# Choosing a filter width from a scan

A hydrogen atom sits in a weak, saddle-shaped potential that splits its 2p level in three, so the 2p–1s emission has three lines. The calculation takes the line positions from first-order perturbation theory with electron spin left out. It treats the lines as equally strong and much narrower than the filter, whose passband is Gaussian.

Suppose you want the middle line alone. Each neighbour may add at most 1% of a single line's peak signal, even if the filter centre drifts by 1 meV. Which full width at half maximum (FWHM), $w$, should you order?

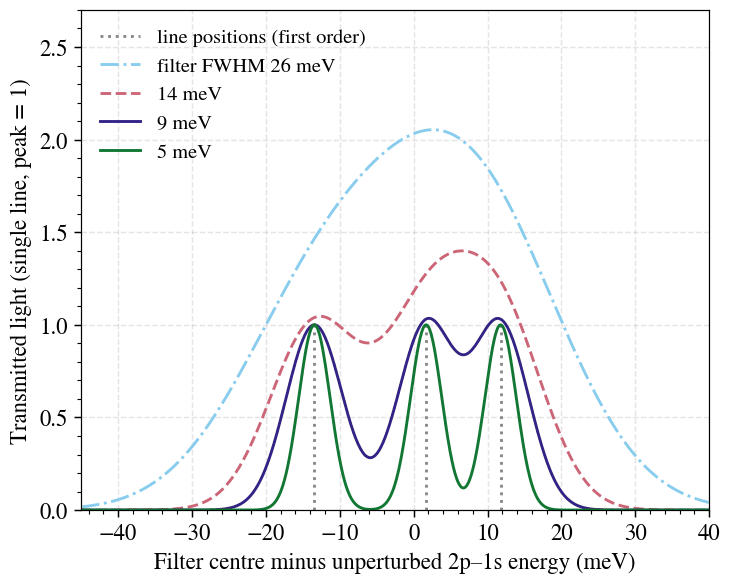

## Read peaks and valleys separately

Each point on a curve is one filter setting, and its height is the sum of the light from all three lines. A maximum therefore need not mark a line. Follow the dashed 14 meV curve to its highest point and look for a dotted line beneath it. There is none: the maximum stands between two lines, where the filter collects a good part of both.

Now take the dark blue 9 meV curve. The valley between its two right-hand peaks is shallow, which suggests heavy mixing. But in the valley the filter is centred on neither line, and you will not use it there. Go instead to the middle dotted line, where the wanted line contributes exactly 1. Whatever the curve shows above 1 is light from the neighbours.

Read that excess. It is small, far smaller than the valley suggests, but still above the 1% allowance. The filter must be narrower than 9 meV.

## Turn the spacing into a width

A line at distance $d$ from the filter centre contributes

$$T = 2^{-4(d/w)^2}.$$

For $T\le 0.01$ this requires $d/w \ge 1.29$.

The nearer neighbour sets the limit. On the energy axis, the middle and right dotted lines are about 10 meV apart. A 1 meV drift towards the right line leaves $d\approx 9$ meV, so

$$w \le \frac{9}{1.29} \approx 7.0\ \text{meV}.$$

Choose 6.5 meV, which leaves some margin. After the drift, the right neighbour contributes $2^{-4(9/6.5)^2}\approx 0.005$, while the wanted line still gives $2^{-4(1/6.5)^2}\approx 0.94$.

The green 5 meV filter would also meet the purity requirement, but its narrower peak makes the signal more sensitive to drift: the same 1 meV costs about 10% of the wanted light instead of 6%.

At the 2p–1s photon energy of 10.2 eV, a 6.5 meV passband means a resolving power of $10.2/0.0065\approx 1600$. That number fixes only the width at half maximum, whereas the neighbour is rejected in the wings. A Lorentzian passband of the same FWHM would let through $1/[1+4(9/6.5)^2]\approx 12\%$ of it. So look for two things in a monochromator's specification: the resolving power, and a transmission below 1% of the peak at 9 meV or more from the centre.